# Escape window of a high-voltage gate-oxide screen

**The result.** A defect of effective thickness $x$ in a gate oxide has, at constant oxide voltage $V$, the life

$$\tau(x,V)=t_0\,e^{Gx/V}.$$

A screen at voltage $V_s$ for time $t_s$ removes every defect with

$$x\le x_s=\frac{V_s}{G}\ln\frac{t_s}{t_0}.$$

Use at $V_u$ for a time $t_L$ follows. Put

$$r=\frac{V_s}{V_u},\qquad q=\frac{t_L}{t_0}\left(\frac{t_s}{t_0}\right)^{-r}.$$

If $rq\ll1$, the defects that fail in use lie in a window directly above $x_s$, of width

$$w\approx w_0=\frac{V_s\,q}{G}.$$

**Premises.** $V$ is the magnitude of the oxide voltage, $V_s\ge V_u>0$ and $t_s>t_0$. The constants $G$ and $t_0$ are the same in screen and use. Damage adds linearly: a time $t$ at voltage $V$ uses up the fraction $t/\tau(x,V)$ of the life, and the defect fails when the fractions sum to 1.

## Comments on the derivation

**At "effective thickness".** The coordinate $x$ is defined through the life, by $x=(V/G)\ln(\tau/t_0)$. It is continuous, so a window much narrower than an atom is meaningful. It denotes a narrow range of lives, not a layer of material.

**At "$q$".** The defect at the threshold $x_s$ would, if fresh, live at use voltage for

$$\tau_*=\tau(x_s,V_u)=t_0\left(\frac{t_s}{t_0}\right)^{r}.$$

Hence $q=t_L/\tau_*$. It is the fraction of a fresh threshold defect's life that the use period consumes.

**At "defects that fail in use".** Suppose for a moment that the screen left no damage in the survivors. Every survivor has $x>x_s$, so its life in use would exceed $\tau_*=t_L/q$. For $q<1$ none would fail within $t_L$, and the window would be empty. The whole window therefore comes from damage carried over from the screen.

**At "directly above $x_s$".** Measure the distance above the threshold by $u=G(x-x_s)/V_s$. The screen has used up the fraction

$$\frac{t_s}{\tau(x,V_s)}=e^{-u},$$

which leaves $1-e^{-u}$. The fresh life in use is $\tau(x,V_u)=\tau_*e^{ru}$. The defect fails in use at the time $\tau_*f(u)$, with

$$f(u)=e^{ru}\left(1-e^{-u}\right).$$

It fails within $t_L$ if $f(u)\le q$. The derivative is

$$f'(u)=e^{(r-1)u}\left[r(e^u-1)+1\right]>0,$$

and $f(0)=0$. So the failing defects fill one interval $0<u\le u_L$, where $f(u_L)=q$, and $w=V_su_L/G$.

**At "$rq\ll1$".** Two inequalities turn the approximation into a bracket. Since $r\ge1$,

$$f(u)=e^{(r-1)u}(e^u-1)\ge u,$$

so $u_L\le q$. Since $1-e^{-u}\le u$, also $q\le u_Le^{ru_L}\le u_Le^{rq}$. Together,

$$w_0\,e^{-rq}\le w\le w_0 .$$

The estimate $w_0$ thus never falls below the true width, and its relative excess over $w$ is at most $e^{rq}-1$. At fixed $r$, a small enough $q$ suffices. If $r$ is large, $q\ll1$ alone does not make this bound tight, which is why the condition contains $rq$. The next order follows from $f(u)=u+(r-\tfrac12)u^2+\dots$:

$$u_L=q-\left(r-\tfrac12\right)q^2+\dots$$

**At "$V_s$" in the width.** The factor in front of $q$ is $V_s/G$, not $V_u/G$. The window measures how fast the remaining fraction $1-e^{-u}$ grows with $x$, and that fraction was set during the screen. The use voltage enters through $q$.

## Comments on the numbers

**The model oxide.** Take a model SiO2 gate oxide on SiC, of nominal thickness $d=$ 45 nm, screened at 38 V for 1 s and used at 18 V for 3 × 10⁸ s. The assumed parameters are $G=$ 35 V/nm and $t_0=$ 10⁻¹¹ s. All numbers below belong to this model.

| Quantity | Value |
|---|---|
| $r$ | 2.11 |
| $\ln(t_s/t_0)$ | 25.3 |
| $x_s$ | 27.5 nm |
| $\tau_*$ | 1.67 × 10¹² s |
| $q$ | 1.80 × 10⁻⁴ |
| $w_0$ | 1.95 × 10⁻⁴ nm |

The threshold and its window lie below the nominal thickness, so a defect-free oxide, with $x=d$, passes the screen and outlives the use period.

**From width to failures.** Let the defects of a device be Poisson distributed in $x$, with an assumed uniform density $\rho=$ 0.001 per nm. Defects in separate ranges of $x$ are then independent, so passing the screen does not change the expected number in the window. That number is $\rho w$, or 0.195 per million screened devices.

**No quiet period.** Replace $t_L$ by any earlier time $t$. The failed part of the window then has the width $V_st/(G\tau_*)$ to leading order, which is proportional to $t$. With uniform $\rho$, the failures begin at the start of use and arrive at a constant rate.

## Question of response

One quantity in the model is changed and all others, including $\rho$, keep their values. Does the escape window widen or narrow, and by what factor?

1. The screen time rises from 1 s to 2 s.
2. The use period rises from 3 × 10⁸ s to 6 × 10⁸ s.
3. The use voltage rises from 18 V to 19 V.
4. The screen voltage rises from 38 V to 40 V.
5. The nominal thickness rises from 45 nm to 50 nm at unchanged voltages.
6. The constant $G$ rises from 35 V/nm to an assumed 40 V/nm.

### First by reasoning

Write $\Lambda=\ln(t_s/t_0)$. The logarithm of the width is

$$\ln w_0=\ln\frac{V_s}{G}+\ln\frac{t_L}{t_0}-\frac{V_s}{V_u}\Lambda .$$

Its logarithmic slopes give the sign and the strength of each response:

| Quantity raised | Slope of $\ln w_0$ against its logarithm |
|---|---|
| $t_s$ | $-r$ |
| $t_L$ | $+1$ |
| $V_u$ | $+r\Lambda$ |
| $V_s$ | $1-r\Lambda$ |
| $d$ | $0$ |
| $G$ | $-1$ |

**1. Longer screen: narrower.** The width goes as $t_s^{-r}$. Here $r>2$, so doubling the screen time cuts the window to less than a quarter. A longer screen raises the threshold $x_s$, and the fresh life in use at the new threshold is longer by the power $r$.

**2. Longer use: wider, in proportion.** The damage done in use grows linearly with time. Doubling the period doubles the window.

**3. Higher use voltage: much wider.** The slope $r\Lambda$ is 53.5, so a small relative change in voltage is strongly magnified. For a finite step to $V_u'$ the width is multiplied by

$$\exp\left[r\Lambda\,\frac{V_u'-V_u}{V_u'}\right].$$

The step considered gives more than a factor of ten.

**4. Higher screen voltage: much narrower.** Two effects compete. The prefactor $V_s/G$ widens the window, because the remaining fraction of life grows more slowly with $x$. The higher threshold lowers $q$ exponentially. Since $r\Lambda>1$, the second effect wins. For a finite step to $V_s'$ the factor is

$$\frac{V_s'}{V_s}\exp\left[-\Lambda\,\frac{V_s'-V_s}{V_u}\right].$$

**5. Thicker oxide: no change.** The life of a defect depends on its own $x$ and on the voltage. The nominal thickness does not enter $x_s$, $q$ or $w$. The extra oxide lengthens the life of the defect-free area, which lies outside the window before and after the change.

**6. Larger $G$: slightly narrower.** A larger $G$ makes life at fixed $x$ depend more strongly on voltage, which suggests an exponential gain. But the threshold moves as $1/G$, so the product $Gx_s$ stays fixed. The life $\tau_*$ and the fraction $q$ therefore do not contain $G$. What remains is the scale $V_s/G$ that converts lives into thicknesses.

### Then by calculation

The third column uses $w_0=V_sq/G$. The last column solves $f(u_L)=q$ without approximation in $q$. The unchanged model is the first row.

| Change | Factor on $w_0$ | $w_0$ (nm) | $w$ from $f(u_L)=q$ (nm) |
|---|---|---|---|
| none | 1 | 1.953 × 10⁻⁴ | 1.952 × 10⁻⁴ |
| 1. $t_s$ to 2 s | 0.231 | 4.520 × 10⁻⁵ | 4.519 × 10⁻⁵ |
| 2. $t_L$ to 6 × 10⁸ s | 2 | 3.905 × 10⁻⁴ | 3.903 × 10⁻⁴ |
| 3. $V_u$ to 19 V | 16.7 | 0.003257 | 0.003243 |
| 4. $V_s$ to 40 V | 0.0631 | 1.232 × 10⁻⁵ | 1.232 × 10⁻⁵ |
| 5. $d$ to 50 nm | 1 | 1.953 × 10⁻⁴ | 1.952 × 10⁻⁴ |
| 6. $G$ to 40 V/nm | 0.875 | 1.709 × 10⁻⁴ | 1.708 × 10⁻⁴ |

In every row the two widths agree within one percent, and the signs are those found by reasoning. With $\rho$ uniform and fixed, the leading-order expected number of failures in use, $\rho w_0$, changes by the factors in the second column. The step in use voltage, for example, raises it from 0.195 to 3.26 per million screened devices.

The width of the escape window is plotted against the use voltage $V_u$, both as the estimate $w_0$ and as the full $w$ from $f(u_L)=q$, with $V_s=$ 38 V, $t_s=$ 1 s, $t_L=$ 3 × 10⁸ s, $G=$ 35 V/nm and $t_0=$ 10⁻¹¹ s held fixed. Both curves climb by several powers of ten and nearly coincide at low $V_u$. Towards the upper end, where $rq$ is no longer small, $w_0$ rises visibly above $w$.

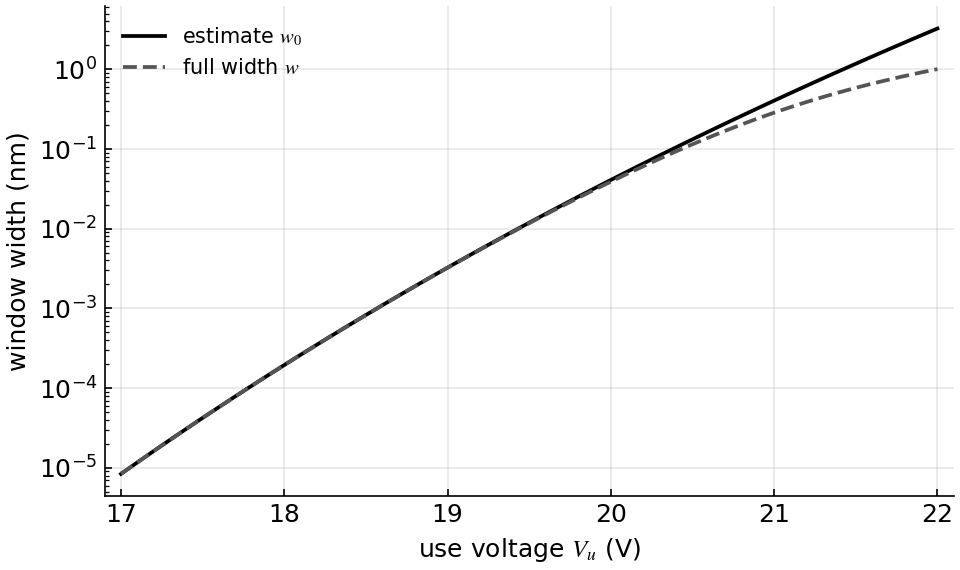

**A check on the prefactor.** The upper edge of the window can be found directly from the sum of the damage fractions, by solving

$$\frac{t_s}{\tau(x,V_s)}+\frac{t_L}{\tau(x,V_u)}=1$$

for $x$. In the unchanged model the solution lies 1.952 × 10⁻⁴ nm above $x_s$. This distance is 0.9997 times $V_sq/G$, but 2.110 times $V_uq/G$. It agrees with the prefactor $V_s/G$ and not with $V_u/G$.